\subsection*{Problem}

\textbf{Lecturer.} Consider one gold atom in the fcc metal. Its core is represented by a semilocal pseudopotential that depends on both the orbital angular momentum $l$ and the total angular momentum $j$ of a valence electron:
\begin{equation}
\hat V=\sum_{l}\sum_{j}V_{lj}(r)\,P_{lj}.
\label{eq:V}
\end{equation}
Here $r$ is the distance from the nucleus, the $V_{lj}$ are real functions, and $P_{lj}$ projects on the spin-angular states with given $l$ and $j$. The sum runs over $j=l\pm\frac12$ for $l\ge1$ and over $j=\frac12$ for $l=0$. We write $P_l$ for the projector on all $2(2l+1)$ spin-angular states of given $l$. The operators $\mathbf L$ and $\mathbf S$ are measured in units of $\hbar$ and are therefore dimensionless.

For the 5d channel, $l=2$, we take the model
\begin{equation}
V_{2,j}(r)=-A_j\,e^{-r^2/a^2},
\label{eq:model}
\end{equation}
with assumed depths $A_{5/2}=60$~eV and $A_{3/2}=66$~eV and an assumed range $a=0.7$~\AA. The model keeps ten spin-orbitals on this site, five orbitals $R(r)Y_{2m}$ with two spin directions each. They share the nodeless radial pseudo-orbital
\begin{equation}
R(r)=C\,r^2e^{-r^2/(2b^2)},\qquad \int_0^\infty R^2r^2\,dr=1,
\label{eq:R}
\end{equation}
with an assumed width $b=0.5$~\AA.

Within these ten states, the kinetic energy, any local potential and the cubic surroundings are together represented by the spin-independent operator $\varepsilon_0+\Delta P_e$. With the axes along the cube edges, $P_e$ projects on the two $e_g$ orbitals, $d_{z^2}$ and $d_{x^2-y^2}$; the other three are the $t_{2g}$ orbitals. The cubic splitting has the assumed value $\Delta=1.2$~eV, and $\varepsilon_0$ is a constant that drops out of level differences.

\begin{enumerate}
\item[(a)] Separate $\hat V$ into a $j$-averaged part and a spin-orbit part for general $l$.
\item[(b)] Find both parts for the 5d channel, and their radial expectation values.
\item[(c)] Find the spin-orbit splitting for $\Delta=0$, and the error made by using the plain mean of the two potentials as the $j$-averaged part.
\item[(d)] Find the levels for the given $\Delta$, and the $j=\frac32$ weight of the lowest one.
\end{enumerate}

\subsection*{Solution}

\textbf{Student.} I object to part (a) already. Equation~\eqref{eq:V} is a list of radial potentials with labels. How can rearranging it produce a spin-orbit operator that nobody put in?

\textbf{Lecturer.} The operator is inside the projectors. Squaring $\mathbf J=\mathbf L+\mathbf S$ gives $2\,\mathbf L\cdot\mathbf S=\mathbf J^2-\mathbf L^2-\mathbf S^2$. On a state with given $l$ and $j$ this has the value $j(j+1)-l(l+1)-\frac34$, so
\begin{equation}
2\,\mathbf L\cdot\mathbf S\;\to\;
\begin{cases}
l, & j=l+\frac12,\\
-(l+1), & j=l-\frac12.
\end{cases}
\label{eq:eig}
\end{equation}
At fixed $l$, to specify $j$ is to specify the eigenvalue of $\mathbf L\cdot\mathbf S$. A potential that depends on $j$ is thus a function of $\mathbf L\cdot\mathbf S$.

\textbf{Student.} Some function, yes. Why should it be linear? What happens to the square and the higher powers?

\textbf{Lecturer.} At fixed $l\ge1$ the operator has two eigenvalues, and a function of it is determined by its values at those two points. A straight line passes through any two such values, so higher powers add nothing. For each projector, choose the line that equals one at the wanted eigenvalue and zero at the other:
\begin{equation}
P_{l,l+1/2}=\frac{l+1+2\,\mathbf L\cdot\mathbf S}{2l+1}\,P_l,\qquad
P_{l,l-1/2}=\frac{l-2\,\mathbf L\cdot\mathbf S}{2l+1}\,P_l.
\label{eq:proj}
\end{equation}
By Eq.~\eqref{eq:eig}, the first numerator is $2l+1$ for $j=l+\frac12$ and zero for $j=l-\frac12$, and the second does the reverse. The two projectors add up to $P_l$.

Now insert them in Eq.~\eqref{eq:V}. The radial functions commute with the projectors, which act on angles and spin. Collecting the terms without and with $\mathbf L\cdot\mathbf S$ gives
\begin{equation}
\hat V=\sum_l\left[\bar V_l(r)+V^{\mathrm{so}}_l(r)\,\mathbf L\cdot\mathbf S\right]P_l,
\label{eq:split}
\end{equation}
where
\begin{equation}
\bar V_l=\frac{(l+1)V_{l,l+1/2}+l\,V_{l,l-1/2}}{2l+1},\qquad
V^{\mathrm{so}}_l=\frac{2\left(V_{l,l+1/2}-V_{l,l-1/2}\right)}{2l+1}.
\label{eq:parts}
\end{equation}
Both functions have the unit of energy. That answers part (a).

\textbf{Student.} Not for $l=0$. Your formulas then ask for a potential with $j=-\frac12$, and there is none.

\textbf{Lecturer.} Its coefficient in $\bar V_0$ is zero, and $V^{\mathrm{so}}_0$ multiplies $\mathbf L\cdot\mathbf S\,P_0=0$. We therefore set $\bar V_0=V_{0,1/2}$ and $V^{\mathrm{so}}_0=0$. For $l\ge1$ you can recover the original potentials by inserting the eigenvalues~\eqref{eq:eig} in Eq.~\eqref{eq:split}:
\begin{equation}
V_{l,l+1/2}=\bar V_l+\frac l2\,V^{\mathrm{so}}_l,\qquad
V_{l,l-1/2}=\bar V_l-\frac{l+1}{2}\,V^{\mathrm{so}}_l.
\label{eq:back}
\end{equation}
The separation has lost no information.

\textbf{Student.} I still dislike the word average. There are two potentials, so why does each not get the weight one half?

\textbf{Lecturer.} Count states. A level $j$ contains $2j+1$ of them, which makes $2l+2$ for the larger $j$ and $2l$ for the smaller. Divided by the total $2(2l+1)$, these are the weights in $\bar V_l$. With the same counting, the trace of $\mathbf L\cdot\mathbf S$ over the channel is
\begin{equation}
(2l+2)\,\frac l2-2l\,\frac{l+1}{2}=0.
\label{eq:trace}
\end{equation}
So $\bar V_l$ is the mean over all spin-angular states of the channel, and the spin-orbit part contributes nothing to that mean. Your plain mean follows from Eq.~\eqref{eq:back}:
\begin{equation}
\tfrac12\left(V_{l,l+1/2}+V_{l,l-1/2}\right)=\bar V_l-\tfrac14V^{\mathrm{so}}_l.
\label{eq:plain}
\end{equation}
It carries a piece of the spin-orbit potential into the spin-independent part.

\textbf{Student.} Then let me do part (b). For $l=2$ the weights are $\frac35$ and $\frac25$, and the prefactor of the difference is $\frac25$. Both parts keep the Gaussian shape,
\begin{equation}
\bar V_2(r)=-\bar A\,e^{-r^2/a^2},\qquad
V^{\mathrm{so}}_2(r)=A_{\mathrm{so}}\,e^{-r^2/a^2},
\end{equation}
with the amplitudes
\begin{equation}
\begin{aligned}
\bar A&=\tfrac35\,(60\ \mathrm{eV})+\tfrac25\,(66\ \mathrm{eV})=62.4\ \mathrm{eV},\\
A_{\mathrm{so}}&=\tfrac25\,(66\ \mathrm{eV}-60\ \mathrm{eV})=2.40\ \mathrm{eV}.
\end{aligned}
\end{equation}
But I started from two attractive potentials and obtained a positive $V^{\mathrm{so}}_2$. Have I lost a sign?

\textbf{Lecturer.} No. Its sign is that of $V_{2,5/2}-V_{2,3/2}$. The $j=\frac32$ well is the deeper one in our model, so this difference is positive. Since $\mathbf L\cdot\mathbf S$ equals $1$ for $j=\frac52$ and $-\frac32$ for $j=\frac32$, a positive $V^{\mathrm{so}}_2$ lowers the $j=\frac32$ states, as the deeper well requires.

\textbf{Student.} The depths differ by 6.0~eV. Is that not already the splitting?

\textbf{Lecturer.} That is the difference at $r=0$, where the orbital vanishes. We have to weight the potentials with the radial probability $R^2r^2$. For $p>0$,
\begin{equation}
\int_0^\infty r^6e^{-pr^2}\,dr=\frac{15\sqrt\pi}{16}\,p^{-7/2}.
\end{equation}
With $p=1/b^2$ this fixes the normalisation in Eq.~\eqref{eq:R} as $C^2=16/(15\sqrt\pi\,b^7)$. With $p=1/b^2+1/a^2$ it gives the expectation value of the Gaussian,
\begin{equation}
f=\int_0^\infty R^2e^{-r^2/a^2}r^2\,dr=\left(1+\frac{b^2}{a^2}\right)^{-7/2}.
\end{equation}
The lengths enter through $b/a=(0.5\ \text{\AA})/(0.7\ \text{\AA})=0.71429$, so $f=0.23625$ is a pure number. The radial expectation values of $\bar V_2$ and $V^{\mathrm{so}}_2$ are
\begin{equation}
\begin{aligned}
\bar v&=-\bar A f=-(62.4\ \mathrm{eV})\times0.23625=-14.742\ \mathrm{eV},\\
\xi&=A_{\mathrm{so}}f=(2.40\ \mathrm{eV})\times0.23625=0.567\ \mathrm{eV}.
\end{aligned}
\label{eq:xi}
\end{equation}
Within our ten states the pseudopotential is therefore $\bar v+\xi\,\mathbf L\cdot\mathbf S$.

\textbf{Student.} For part (c), with $\Delta=0$ and energies counted from $\varepsilon_0$, that gives six states at $v_{5/2}$ and four at $v_{3/2}$:
\begin{equation}
v_{5/2}=\bar v+\xi=-14.175\ \mathrm{eV},\qquad
v_{3/2}=\bar v-\tfrac32\xi=-15.593\ \mathrm{eV}.
\end{equation}
I want a check that does not pass through your separation.

\textbf{Lecturer.} Take the expectation value of Eq.~\eqref{eq:model} directly. It is $-A_jf$, which gives $-14.175$~eV for $j=\frac52$ and $-15.593$~eV for $j=\frac32$, the same two values. The splitting is
\begin{equation}
v_{5/2}-v_{3/2}=\tfrac52\,\xi=(A_{3/2}-A_{5/2})\,f=1.418\ \mathrm{eV}.
\end{equation}
If you kept the spin-orbit part but replaced $\bar V_2$ by the plain mean, Eq.~\eqref{eq:plain} shows that all ten levels would be displaced by $-\xi/4=-0.142$~eV. The splitting would be unchanged, so a check of the splitting alone would not reveal that error.

\textbf{Student.} Part (d) worries me more. The surroundings in the fcc metal are cubic, and $P_e$ does not commute with $\mathbf J^2$. How can we keep a potential built from projectors on $j$?

\textbf{Lecturer.} Equation~\eqref{eq:split} is an identity between operators, so it holds on any state, including a mixture of the two $j$. The cubic term changes which combinations are eigenstates. Count energies from $\varepsilon_0+\bar v$ from now on. We then have to diagonalise
\begin{equation}
H=\Delta P_e+\xi\,\mathbf L\cdot\mathbf S,\qquad
\mathbf L\cdot\mathbf S=L_zS_z+\tfrac12\left(L_+S_-+L_-S_+\right).
\label{eq:H}
\end{equation}
Write the states as $|m,\uparrow\rangle$ and $|m,\downarrow\rangle$, with Condon--Shortley phases, so that $L_\pm|m\rangle=\sqrt{6-m(m\pm1)}\,|m\pm1\rangle$. The $e_g$ orbitals are $|0\rangle$ and $(|2\rangle+|{-2}\rangle)/\sqrt2$. The $t_{2g}$ space is spanned by $|1\rangle$, $|{-1}\rangle$ and $(|2\rangle-|{-2}\rangle)/\sqrt2$. The ladder operators give
\begin{equation}
\begin{aligned}
\mathbf L\cdot\mathbf S\,|0,\uparrow\rangle&=\sqrt{3/2}\;|1,\downarrow\rangle,\\
\mathbf L\cdot\mathbf S\,|1,\downarrow\rangle&=\sqrt{3/2}\;|0,\uparrow\rangle-\tfrac12|1,\downarrow\rangle,\\
\mathbf L\cdot\mathbf S\,|2,\uparrow\rangle&=|2,\uparrow\rangle,\\
\mathbf L\cdot\mathbf S\,|{-2},\uparrow\rangle&=-|{-2},\uparrow\rangle+|{-1},\downarrow\rangle,\\
\mathbf L\cdot\mathbf S\,|{-1},\downarrow\rangle&=|{-2},\uparrow\rangle+\tfrac12|{-1},\downarrow\rangle.
\end{aligned}
\label{eq:action}
\end{equation}

\textbf{Student.} The first two states close on each other. But $P_e$ couples $|2,\uparrow\rangle$ to $|{-2},\uparrow\rangle$, which ties the last three together. Do we have to solve a cubic equation?

\textbf{Lecturer.} A change of basis factorises it. Choose the orthonormal states
\begin{equation}
\begin{aligned}
|e_1\rangle&=|0,\uparrow\rangle,\qquad |t_1\rangle=|1,\downarrow\rangle,\\
|e_2\rangle&=\left(|2,\uparrow\rangle+|{-2},\uparrow\rangle\right)/\sqrt2,\\
|t_2\rangle&=\left(|2,\uparrow\rangle-|{-2},\uparrow\rangle+|{-1},\downarrow\rangle\right)/\sqrt3,\\
|t_3\rangle&=\left(|2,\uparrow\rangle-|{-2},\uparrow\rangle-2|{-1},\downarrow\rangle\right)/\sqrt6.
\end{aligned}
\end{equation}
The letters show whether a state is of $e_g$ or $t_{2g}$ type. Equation~\eqref{eq:action} gives $\mathbf L\cdot\mathbf S\,|t_3\rangle=|t_3\rangle$, so $|t_3\rangle$ is an eigenstate of $H$ with energy $\xi$. In each of the pairs $(e_1,t_1)$ and $(e_2,t_2)$, the same equation gives the block
\begin{equation}
H_{\mathrm{pair}}=
\begin{pmatrix}
\Delta & \sqrt{3/2}\;\xi\\
\sqrt{3/2}\;\xi & -\xi/2
\end{pmatrix}.
\label{eq:block}
\end{equation}
Reversing both $m$ and the spin leaves the matrices of $P_e$ and $\mathbf L\cdot\mathbf S$ unchanged and produces the other five states. The block therefore occurs four times and the energy $\xi$ twice. We obtain two quartets and a doublet,
\begin{equation}
\begin{aligned}
E_{\mathrm{up,low}}&=\frac\Delta2-\frac\xi4\pm W,\qquad E_{\mathrm{mid}}=\xi,\\
W&=\sqrt{\left(\frac\Delta2+\frac\xi4\right)^2+\frac32\,\xi^2}.
\end{aligned}
\label{eq:levels}
\end{equation}
For $\Delta=0$ we have $W=5\xi/4$, which returns six states at $\xi$ and four at $-\frac32\xi$, as in part (c). For $\Delta=1.2$~eV and $\xi=0.567$~eV we have $\Delta/2-\xi/4=0.458$~eV and $W=1.016$~eV, so
\begin{equation}
\begin{aligned}
E_{\mathrm{low}}&=-0.558\ \mathrm{eV}&&\text{(four states)},\\
E_{\mathrm{mid}}&=0.567\ \mathrm{eV}&&\text{(two states)},\\
E_{\mathrm{up}}&=1.474\ \mathrm{eV}&&\text{(four states)}.
\end{aligned}
\end{equation}

\textbf{Student.} The spin-orbit part has zero trace, and it has no matrix elements within the $e_g$ states. Could I not drop it and work with $\bar V_2$, at least for the upper level?

\textbf{Lecturer.} With $\bar V_2$ alone you would have six states at zero and four at $\Delta$. Their centre of gravity would be right, because Eq.~\eqref{eq:trace} implies
\begin{equation}
\frac{4E_{\mathrm{low}}+2E_{\mathrm{mid}}+4E_{\mathrm{up}}}{10}=\frac25\,\Delta=0.480\ \mathrm{eV}.
\end{equation}
But you would miss the splitting of the six lower states by $E_{\mathrm{mid}}-E_{\mathrm{low}}=1.125$~eV. You would also miss the rise of the upper quartet by $E_{\mathrm{up}}-\Delta=0.274$~eV. That rise comes from the off-diagonal element in Eq.~\eqref{eq:block}, which couples $e_g$ to $t_{2g}$ states.

The upper quartet comes closer to the $e_g$ level of $\bar V_2$ alone as the cubic splitting grows, but the six lower states stay split on either side of zero. You see this in the figure, where the levels of Eq.~\eqref{eq:levels} are plotted against $\Delta$ at fixed $\xi=0.567$~eV, with our value $\Delta=1.2$~eV marked. At $\Delta=0$ the upper quartet joins the doublet to form the six $j=\frac52$ states, 1.418~eV above the $j=\frac32$ quartet.

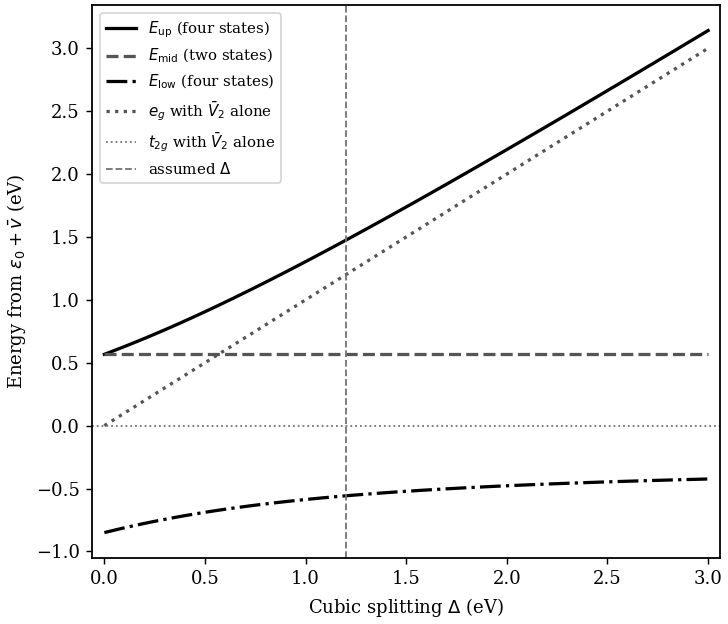

\textbf{Student.} Then the lowest quartet is a mixture of both $j$. Do we not need its eigenvectors to find the weight of $j=\frac32$?

\textbf{Lecturer.} The projector saves us that work. By Eq.~\eqref{eq:proj} with $l=2$, the weight is $w_{3/2}=(2-2\langle\mathbf L\cdot\mathbf S\rangle)/5$. The lower eigenvalue of the block~\eqref{eq:block} is nondegenerate within that block, so the Hellmann--Feynman theorem applies to it:
\begin{equation}
\langle\mathbf L\cdot\mathbf S\rangle=\frac{\partial E_{\mathrm{low}}}{\partial\xi}
=-\frac14-\frac{2\Delta+25\,\xi}{16\,W}=-1.27.
\end{equation}
Hence
\begin{equation}
w_{3/2}=\frac12+\frac{2\Delta+25\,\xi}{40\,W}
=\frac12+(16.58\ \mathrm{eV})/(40.64\ \mathrm{eV})=0.908.
\end{equation}
For $\Delta=0$ the formula gives one. At the given $\Delta$, the cubic term has mixed a $j=\frac52$ weight of 0.092 into the lowest quartet.

\textbf{Student.} Which of these results survive if I distrust your Gaussians?

\textbf{Lecturer.} Equations~\eqref{eq:split} and~\eqref{eq:parts} rest on the semilocal form~\eqref{eq:V} and on spin one half, so they hold for any radial potentials. The level formula~\eqref{eq:levels} needs in addition the ten states on one site, a radial function common to both $j$, and the cubic term $\Delta P_e$. With other radial shapes you keep that formula and recompute $\xi=\int_0^\infty R^2V^{\mathrm{so}}_2r^2\,dr$. The numbers rest on the assumed depths, lengths and cubic splitting, so they belong to this model of the gold 5d channel: $\xi=0.567$~eV, a splitting of 1.418~eV without the cubic term, and levels at $-0.558$~eV, $0.567$~eV and $1.474$~eV from $\varepsilon_0+\bar v$ with it.